# The particle–particle RPA for two electrons added to the vacuum

The electrons are nonrelativistic, the nuclei are fixed point charges, and Hartree atomic units are used, with the hartree written $E_\mathrm{h}$. In a finite orthonormal basis of $M$ spin orbitals the Hamiltonian is

$$H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_s a_r . \tag{1}$$

Here $h$ is the kinetic energy plus the nuclear attraction, $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, and

$$\langle pq|rs\rangle=\int \frac{\phi_p^*(1)\,\phi_q^*(2)\,\phi_r(1)\,\phi_s(2)}{r_{12}}\,d1\,d2 .$$

The nuclear repulsion cancels in energy differences at fixed geometry and is omitted, so the electron vacuum obeys $H|0\rangle=0$. No chemical potential is subtracted. Full configuration interaction (FCI) means the diagonalisation of (1) among all determinants with a given electron number. The pair operators are $P_{rs}^\dagger=a_r^\dagger a_s^\dagger=-P_{sr}^\dagger$ and $P_{rs}=a_sa_r$. As a matrix index, each pair is counted once, with $r<s$.

## Problem 1. The equation of motion of a pair

Show that

$$[H,P_{rs}^\dagger]=\sum_t\left(h_{tr}P_{ts}^\dagger+h_{ts}P_{rt}^\dagger\right)+\sum_{t<u}\langle tu\|rs\rangle P_{tu}^\dagger+R_{rs}, \tag{2}$$

and find the remainder $R_{rs}$.

**Solution.** The anticommutation relations give $[a_t^\dagger a_v,a_r^\dagger]=\delta_{vr}a_t^\dagger$ and $[a_va_w,a_r^\dagger]=\delta_{wr}a_v-\delta_{vr}a_w$. With the antisymmetry of the two-electron integrals,

$$[H,a_r^\dagger]=\sum_t h_{tr}a_t^\dagger+\frac12\sum_{tuv}\langle tu\|rv\rangle\,a_t^\dagger a_u^\dagger a_v .$$

Insert this into $[H,a_r^\dagger a_s^\dagger]=[H,a_r^\dagger]a_s^\dagger+a_r^\dagger[H,a_s^\dagger]$. The one-electron parts give the first sum in (2). In the interaction part of $[H,a_r^\dagger]a_s^\dagger$, move $a_v$ to the right with $a_va_s^\dagger=\delta_{vs}-a_s^\dagger a_v$. The Kronecker delta gives the second sum in (2), because its summand is symmetric in $t$ and $u$. What is left is

$$R_{rs}=\frac12\sum_{tuv}\left(\langle tu\|sv\rangle\,a_r^\dagger-\langle tu\|rv\rangle\,a_s^\dagger\right)a_t^\dagger a_u^\dagger a_v . \tag{3}$$

Each term of the remainder ends in an annihilation operator.

## Problem 2. The ppRPA eigenvalue problem

Take as reference an $N$-electron Hartree–Fock determinant with occupations $n_p$ equal to 0 or 1. Let $i,j,k,l$ label occupied and $a,b,c,d$ empty spin orbitals, chosen to diagonalise the Fock matrix:

$$h_{pq}+\sum_v n_v\langle pv\|qv\rangle=\varepsilon_p\delta_{pq}. \tag{4}$$

The particle–particle random-phase approximation (ppRPA) keeps those terms in the Wick expansion of $R_{rs}$ that contain a contraction $\langle a_p^\dagger a_q\rangle=n_p\delta_{pq}$. It drops the four-operator term that is normal ordered with respect to the reference. Derive the resulting equations for the addition energies $\omega_n=E_n^{N+2}-E_0^N$.

**Solution.** The prescription is the replacement

$$a_r^\dagger a_t^\dagger a_u^\dagger a_v\;\to\;n_v\left(\delta_{uv}P_{rt}^\dagger-\delta_{tv}P_{ru}^\dagger+\delta_{rv}P_{tu}^\dagger\right),$$

and likewise with $s$ in place of $r$. In (3), the first two terms supply the mean field that turns $h$ in (2) into the Fock matrix. The third term supplies $-(n_r+n_s)\sum_{t<u}\langle tu\|rs\rangle P_{tu}^\dagger$. The commutator becomes linear in the pair operators:

$$[H,P_{rs}^\dagger]\;\to\;(\varepsilon_r+\varepsilon_s)P_{rs}^\dagger+(1-n_r-n_s)\sum_{t<u}\langle tu\|rs\rangle P_{tu}^\dagger .$$

Take the matrix element between $\langle\Psi_n^{N+2}|$ and $|\Psi_0^N\rangle$ and conjugate it. The amplitudes $\chi_{rs}=\langle\Psi_0^N|P_{rs}|\Psi_n^{N+2}\rangle$ then obey

$$\omega\,\chi_{rs}=(\varepsilon_r+\varepsilon_s)\chi_{rs}+(1-n_r-n_s)\sum_{t<u}\langle rs\|tu\rangle\chi_{tu}. \tag{5}$$

The same equation follows for the removal amplitudes $\langle\Psi_n^{N-2}|P_{rs}|\Psi_0^N\rangle$, with $\omega=E_0^N-E_n^{N-2}$.

The factor $1-n_r-n_s$ is $+1$ for two empty orbitals, $-1$ for two occupied ones and 0 for a mixed pair. The mixed amplitudes therefore have no source term and are set to zero. With $X_{ab}=\chi_{ab}$ and $Y_{ij}=\chi_{ij}$, equation (5) reads

$$\begin{pmatrix}A&B\\B^\dagger&C\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\omega\begin{pmatrix}1&0\\0&-1\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}, \tag{6}$$

where

$$\begin{aligned}A_{ab,cd}&=(\varepsilon_a+\varepsilon_b)\,\delta_{ac}\delta_{bd}+\langle ab\|cd\rangle,\\B_{ab,ij}&=\langle ab\|ij\rangle,\\C_{ij,kl}&=-(\varepsilon_i+\varepsilon_j)\,\delta_{ik}\delta_{jl}+\langle ij\|kl\rangle .\end{aligned}$$

## Problem 3. The empty reference

Let $N=0$. (a) Reduce (6). (b) Prove that its roots are the two-electron FCI energies. (c) Count the ground, singly excited and doubly excited configurations that it contains.

**Solution.** (a) All occupations vanish, so the Fock matrix (4) equals $h$. The orbitals are the eigenvectors of $h$ in the basis, and $\varepsilon_a=h_a$ are its eigenvalues. There are no occupied pairs, so the blocks $B$ and $C$ and the amplitudes $Y$ are absent, and there are no removal roots. What remains is the Hermitian problem

$$AX=\omega X,\qquad A_{ab,cd}=(h_a+h_b)\,\delta_{ac}\delta_{bd}+\langle ab\|cd\rangle . \tag{7}$$

(b) The vacuum is the one state with no electrons, so it is the true ground state for $N=0$, with $E_0^0=0$. By (3), $R_{cd}|0\rangle=0$: the operator that the ppRPA truncates gives zero on this reference. Applying the untruncated equation (2) to the vacuum therefore yields

$$HP_{cd}^\dagger|0\rangle=[H,P_{cd}^\dagger]|0\rangle=\sum_{a<b}A_{ab,cd}\,P_{ab}^\dagger|0\rangle .$$

The states $P_{ab}^\dagger|0\rangle$ with $a<b$ are orthonormal, and they are all the two-electron determinants of the basis. Hence

$$A_{ab,cd}=\langle0|P_{ab}\,H\,P_{cd}^\dagger|0\rangle , \tag{8}$$

which is the FCI matrix. For each normalised eigenvector $X^n$,

$$\omega_n=E_n^{\mathrm{FCI}},\qquad|\Psi_n\rangle=\sum_{a<b}X_{ab}^n\,P_{ab}^\dagger|0\rangle . \tag{9}$$

In this sense, equality with FCI in the chosen orbital space, the ppRPA is exact for two electrons added to the vacuum. The proof places no condition on the strength of the interaction. A unitary change of orbitals leaves the span of the determinants unchanged, so the $\omega_n$ depend on the orbital space and not on its basis.

(c) Select one pair as the ground configuration. Replacing one of its two spin orbitals gives $2(M-2)$ singly excited determinants, and replacing both gives $(M-2)(M-3)/2$ doubly excited ones. Since

$$1+2(M-2)+\frac{(M-2)(M-3)}{2}=\frac{M(M-1)}{2}$$

is the dimension of $A$, all three classes are included. The lowest root $\omega_0$ is the two-electron ground-state energy, and the differences $\omega_n-\omega_0$ are the FCI excitation energies.

## Problem 4. The ladder series

Find the vacuum pair propagator

$$\Pi_{ab,cd}(\tau)=-i\langle0|T\,P_{ab}(\tau)P_{cd}^\dagger(0)|0\rangle$$

as a function of frequency, where $T$ orders the Heisenberg operators in time. Show that its diagrammatic expansion consists of ladders.

**Solution.** For $\tau<0$ the annihilators act first and give zero. For $\tau>0$, equation (8) gives $\Pi(\tau)=-ie^{-iA\tau}$. For $\operatorname{Im}z>0$ the transform is

$$\Pi(z)=\int_0^\infty e^{iz\tau}\,\Pi(\tau)\,d\tau=(z-A)^{-1}=\sum_n\frac{X^nX^{n\dagger}}{z-\omega_n}. \tag{10}$$

Write $A=D+V$, where $D$ holds the sums $h_a+h_b$ and $V_{ab,cd}=\langle ab\|cd\rangle$, and put $\Pi_0=(z-D)^{-1}$. Multiplying $(z-D-V)\Pi=1$ from the left by $\Pi_0$ gives the Bethe–Salpeter equation

$$\Pi=\Pi_0+\Pi_0V\Pi=\Pi_0+\Pi_0V\Pi_0+\Pi_0V\Pi_0V\Pi_0+\cdots \tag{11}$$

Its kernel is the bare antisymmetrised interaction, and each factor $V$ is one rung of a ladder. Because $\|\Pi_0\|\le1/\operatorname{Im}z$, the series converges for $\operatorname{Im}z>\|V\|$, and (10) continues it to other $z$. Away from the eigenvalues of $D$, its poles are the zeros of $\det(1-\Pi_0V)=\det(z-A)/\det(z-D)$.

The other diagrams vanish because the vacuum one-electron propagator,

$$G_a(\tau)=-i\,\theta(\tau)\,e^{-ih_a\tau},$$

has no backward part. The interaction is instantaneous, and a line that begins and ends on the same interaction carries the factor $n_a=0$. A closed loop through different times needs a backward step and is zero too. Two open lines remain, each passing its vertices in increasing time. Every interaction thus joins one line to the other, in the same order on both. This excludes self-energy insertions, screening bubbles and crossed rungs, and leaves (11).

For a nondegenerate root, Cramer's rule applied to the residue of (10) gives the weight of a pair state $\gamma$:

$$|X_\gamma^n|^2=\frac{\det\nolimits_\gamma(\omega_n-A)}{\prod_{n'\ne n}(\omega_n-\omega_{n'})}. \tag{12}$$

Here $\det_\gamma$ omits row and column $\gamma$. The formula applies separately to each symmetry block of $A$.

## Problem 5. Singlets and triplets

Let the basis consist of real spatial orbitals $\varphi_\mu$, each with both spins, and write $(\mu\kappa|\nu\lambda)$ for the Coulomb integral between the densities $\varphi_\mu\varphi_\kappa$ and $\varphi_\nu\varphi_\lambda$. Separate (7) by spin, and give the blocks for two spatial orbitals.

**Solution.** Since $H$ commutes with the total spin, it suffices to treat the states of zero spin projection, $\sum_{\mu\nu}x_{\mu\nu}\,a_{\mu\uparrow}^\dagger a_{\nu\downarrow}^\dagger|0\rangle$. The exchange integral between opposite spins is zero, so (7) becomes

$$(h_\mu+h_\nu)\,x_{\mu\nu}+\sum_{\kappa\lambda}(\mu\kappa|\nu\lambda)\,x_{\kappa\lambda}=\omega\,x_{\mu\nu}. \tag{13}$$

The spin-raising operator turns the state into $\sum_{\mu\nu}x_{\mu\nu}\,a_{\mu\uparrow}^\dagger a_{\nu\uparrow}^\dagger|0\rangle$, which vanishes for symmetric $x$. Symmetric $x$ therefore describes singlets, and antisymmetric $x$ describes triplets. In the normalised combinations $(|\mu\nu\rangle\pm|\nu\mu\rangle)/\sqrt{2(1+\delta_{\mu\nu})}$ the blocks are

$$A^\pm_{\mu\nu,\kappa\lambda}=(h_\mu+h_\nu)\,\delta_{\mu\kappa}\delta_{\nu\lambda}+\frac{(\mu\kappa|\nu\lambda)\pm(\mu\lambda|\nu\kappa)}{\sqrt{(1+\delta_{\mu\nu})(1+\delta_{\kappa\lambda})}},$$

with $\mu\le\nu$ for the singlets ($+$) and $\mu<\nu$ for the triplets ($-$).

For two orbitals define $J_{\mu\nu}=(\mu\mu|\nu\nu)$, $K=(12|12)$, $L_1=(11|12)$ and $L_2=(22|12)$. In the order $11$, $12$, $22$ the singlet block is

$$A^+=\begin{pmatrix}2h_1+J_{11}&\sqrt2\,L_1&K\\\sqrt2\,L_1&h_1+h_2+J_{12}+K&\sqrt2\,L_2\\K&\sqrt2\,L_2&2h_2+J_{22}\end{pmatrix}. \tag{14}$$

The triplet block has one element,

$$\omega_T=h_1+h_2+J_{12}-K. \tag{15}$$

Three singlets and the three components of the triplet account for the six determinants of $M=4$.

## Problem 6. Matrix elements for a bare nucleus

Evaluate the entries of (14) and (15) for a nucleus of charge $Z$ in the space of its hydrogenic $1s$ and $2s$ orbitals.

**Solution.** With $\xi=Zr$ the orbitals are

$$\varphi_1=\sqrt{\frac{Z^3}{\pi}}\,e^{-\xi},\qquad\varphi_2=\sqrt{\frac{Z^3}{8\pi}}\left(1-\frac\xi2\right)e^{-\xi/2}.$$

They are eigenfunctions of $h=-\tfrac12\nabla^2-Z/r$, with $h_1=-Z^2/2$ and $h_2=-Z^2/8$, as (7) requires. The radial densities $\rho_{\mu\nu}=4\pi\xi^2\varphi_\mu\varphi_\nu/Z^3$ are

$$\rho_{11}=4\xi^2e^{-2\xi},\qquad\rho_{12}=\sqrt2\,\xi^2\left(1-\frac\xi2\right)e^{-3\xi/2},\qquad\rho_{22}=\frac{\xi^2}{2}\left(1-\frac\xi2\right)^2e^{-\xi}.$$

The angular average of $1/r_{12}$ is $1/r_>$, where $r_>$ is the larger of the two radii. Hence

$$(\mu\kappa|\nu\lambda)=Z\int_0^\infty\rho_{\mu\kappa}\,v_{\nu\lambda}\,d\xi,\qquad v_{\nu\lambda}(\xi)=\frac1\xi\int_0^\xi\rho_{\nu\lambda}(y)\,dy+\int_\xi^\infty\frac{\rho_{\nu\lambda}(y)}{y}\,dy .$$

Integration by parts gives

$$\begin{aligned}v_{11}&=\frac1\xi-\left(1+\frac1\xi\right)e^{-2\xi},\\v_{12}&=\frac{4\sqrt2}{27}\left(1+\frac{3\xi}{2}\right)e^{-3\xi/2},\\v_{22}&=\frac1\xi-\left(\frac1\xi+\frac34+\frac\xi4+\frac{\xi^2}{8}\right)e^{-\xi}.\end{aligned}$$

The remaining integrals follow from $\int_0^\infty\xi^ne^{-\sigma\xi}d\xi=n!/\sigma^{n+1}$. For the exchange integral,

$$K=\frac{8Z}{27}\int_0^\infty\xi^2\left(1+\xi-\frac{3\xi^2}{4}\right)e^{-3\xi}\,d\xi=\frac{2^4}{3^6}\,Z .$$

In the same way,

$$J_{11}=\frac58\,Z,\qquad J_{12}=\frac{17}{3^4}\,Z,\qquad J_{22}=\frac{77}{2^9}\,Z,$$

$$L_1=\frac{2^{12}\sqrt2}{3^3\,7^4}\,Z,\qquad L_2=\frac{2^9\sqrt2}{3^3\,5^5}\,Z .$$

## Problem 7. Li⁺ from Li³⁺

The ion Li³⁺ is a bare nucleus with $Z=3$, so its electronic state is the vacuum.

(a) Find the states of Li⁺ in the space of Problem 6.

(b) Decide which roots imply bound states of the ion without basis restriction.

(c) Repeat the calculation of those roots with four functions $(\alpha_\mu^3/\pi)^{1/2}e^{-\alpha_\mu r}$. Take the assumed exponents $\alpha_\mu=\alpha_1g^{\mu-1}$, with $\alpha_1=0.75$ per bohr and $g=2$.

**Solution.** (a) In hartree, the singlet block (14) is

$$A^+=\begin{pmatrix}-7.1250&0.3791&0.0658\\0.3791&-4.9295&0.0364\\0.0658&0.0364&-1.7988\end{pmatrix}.$$

Pairs of $s$ orbitals have zero orbital angular momentum, so the terms are $^1S$ and $^3S$. Diagonalising $A^+$, and using (15) for the triplet and (12) for the weights, gives the following states.

| Root | Term | Leading pair | Its weight | $\omega$ ($E_\mathrm{h}$) | $\omega-\omega_0$ (eV) |
|---|---|---|---|---|---|
| $\omega_0$ | $^1S$ | $1s^2$ | 0.9726 | -7.1893 | 0 |
| $\omega_T$ | $^3S$ | $1s2s$ | 1 | -5.0612 | 57.9 |
| $\omega_1$ | $^1S$ | $1s2s$ | 0.9725 | -4.8666 | 63.2 |
| $\omega_2$ | $^1S$ | $2s^2$ | 0.9996 | -1.7975 | 146.7 |

Since Li³⁺ has zero electronic energy, each addition energy is a total energy of Li⁺, and by (9) it is the FCI energy in this space. The weights identify the ground state, two singly excited states and one doubly excited state. Mixing with the other two singlet pairs lowers the ground state by 0.0643 $E_\mathrm{h}$ from the energy $-Z^2+5Z/8$ of the $1s^2$ determinant.

(b) By the Hunziker–van Winter–Zhislin theorem, the continuum of the unrestricted two-electron ion begins at the ground-state energy of Li²⁺, which is $-Z^2/2=-4.5\,E_\mathrm{h}$. By the Rayleigh–Ritz principle, if the $k$-th root of a given symmetry lies below this threshold, a $k$-th bound state of that symmetry exists and the root is an upper bound to its energy.

The roots $\omega_0$, $\omega_T$ and $\omega_1$ lie below the threshold. They establish two bound $^1S$ states and one bound $^3S$ state. The doubly excited root $\omega_2$ lies 73.5 eV above it, in the continuum of Li²⁺ plus a free electron. It is an eigenvalue of the finite-basis Hamiltonian (1), and the principle assigns no bound state to it.

The scaled addition energies $\omega/Z^2$ in the hydrogenic $1s$, $2s$ space are plotted against $1/Z$, which measures the repulsion relative to the one-electron energies; Li⁺ lies at $1/Z=1/3$. The roots start from the noninteracting values $-1$, $-5/8$ and $-1/4$, and the repulsion raises them and splits the $1s2s$ level into the triplet $\omega_T$ and the singlet $\omega_1$. As $1/Z$ grows, first $\omega_1$ and then $\omega_T$ crosses the threshold $\omega/Z^2=-1/2$ and ceases to establish a bound state, while $\omega_2$ lies above it throughout.

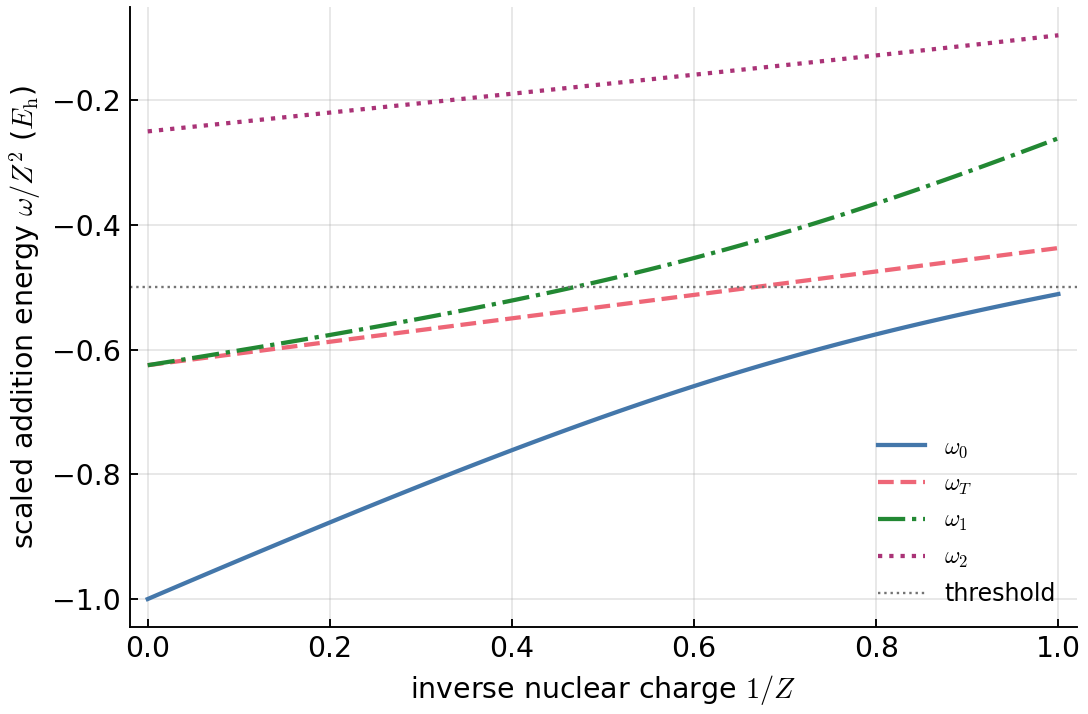

(c) The new functions have an overlap matrix $s$. Choose a real matrix $U$ with $U^{\mathsf T}sU=1$ and $U^{\mathsf T}hU$ diagonal. The transformation $U\otimes U$ carries the generalised problem

$$(h\otimes s+s\otimes h+W)\,x=\omega\,(s\otimes s)\,x,\qquad W_{\mu\nu,\kappa\lambda}=(\mu\kappa|\nu\lambda), \tag{16}$$

into (13), so both have the same roots. With $\sigma=\alpha_\mu+\alpha_\kappa$, the one-electron integrals are

$$s_{\mu\kappa}=\frac{8(\alpha_\mu\alpha_\kappa)^{3/2}}{\sigma^3},\qquad h_{\mu\kappa}=\frac{\alpha_\mu\alpha_\kappa-Z\sigma}{2}\,s_{\mu\kappa}.$$

For the Coulomb integral put $\sigma'=\alpha_\nu+\alpha_\lambda$. The region $r_1>r_2$ contributes

$$\int_0^\infty dr_2\,r_2^2\,e^{-\sigma'r_2}\int_{r_2}^\infty dr_1\,r_1\,e^{-\sigma r_1}=\frac{6}{\sigma(\sigma+\sigma')^4}+\frac{2}{\sigma^2(\sigma+\sigma')^3}.$$

The region $r_2>r_1$ gives the same expression with $\sigma$ and $\sigma'$ interchanged. Adding the two and including the normalisation gives

$$(\mu\kappa|\nu\lambda)=s_{\mu\kappa}\,s_{\nu\lambda}\,\frac{\sigma\sigma'\left(\sigma^2+3\sigma\sigma'+\sigma'^2\right)}{2(\sigma+\sigma')^3}.$$

Solving (16) for symmetric and for antisymmetric $x$ yields ten singlets and six triplets. The three lowest roots compare with those of (a) as follows, in hartree.

| State | Hydrogenic $1s$, $2s$ | Four exponentials | Lowering |
|---|---|---|---|
| Lowest $^1S$ | -7.1893 | -7.2482 | 0.0589 |
| Lowest $^3S$ | -5.0612 | -5.1042 | 0.0430 |
| Second $^1S$ | -4.8666 | -5.0363 | 0.1697 |

Both columns of energies are FCI results, so their differences come from the orbital space and not from the ppRPA. Both are also upper bounds, so each lowering is a lower bound to the basis error of the hydrogenic value.

In the four-function model, the ppRPA on Li³⁺ gives Li⁺ a ground-state energy of -7.2482 $E_\mathrm{h}$, with excitation energies of 58.3 eV to the lowest triplet and 60.2 eV to the second singlet. Subtracting the ground-state energy from the threshold $-Z^2/2$ shows that the ionisation energy of nonrelativistic Li⁺ with a fixed point nucleus is at least 74.8 eV.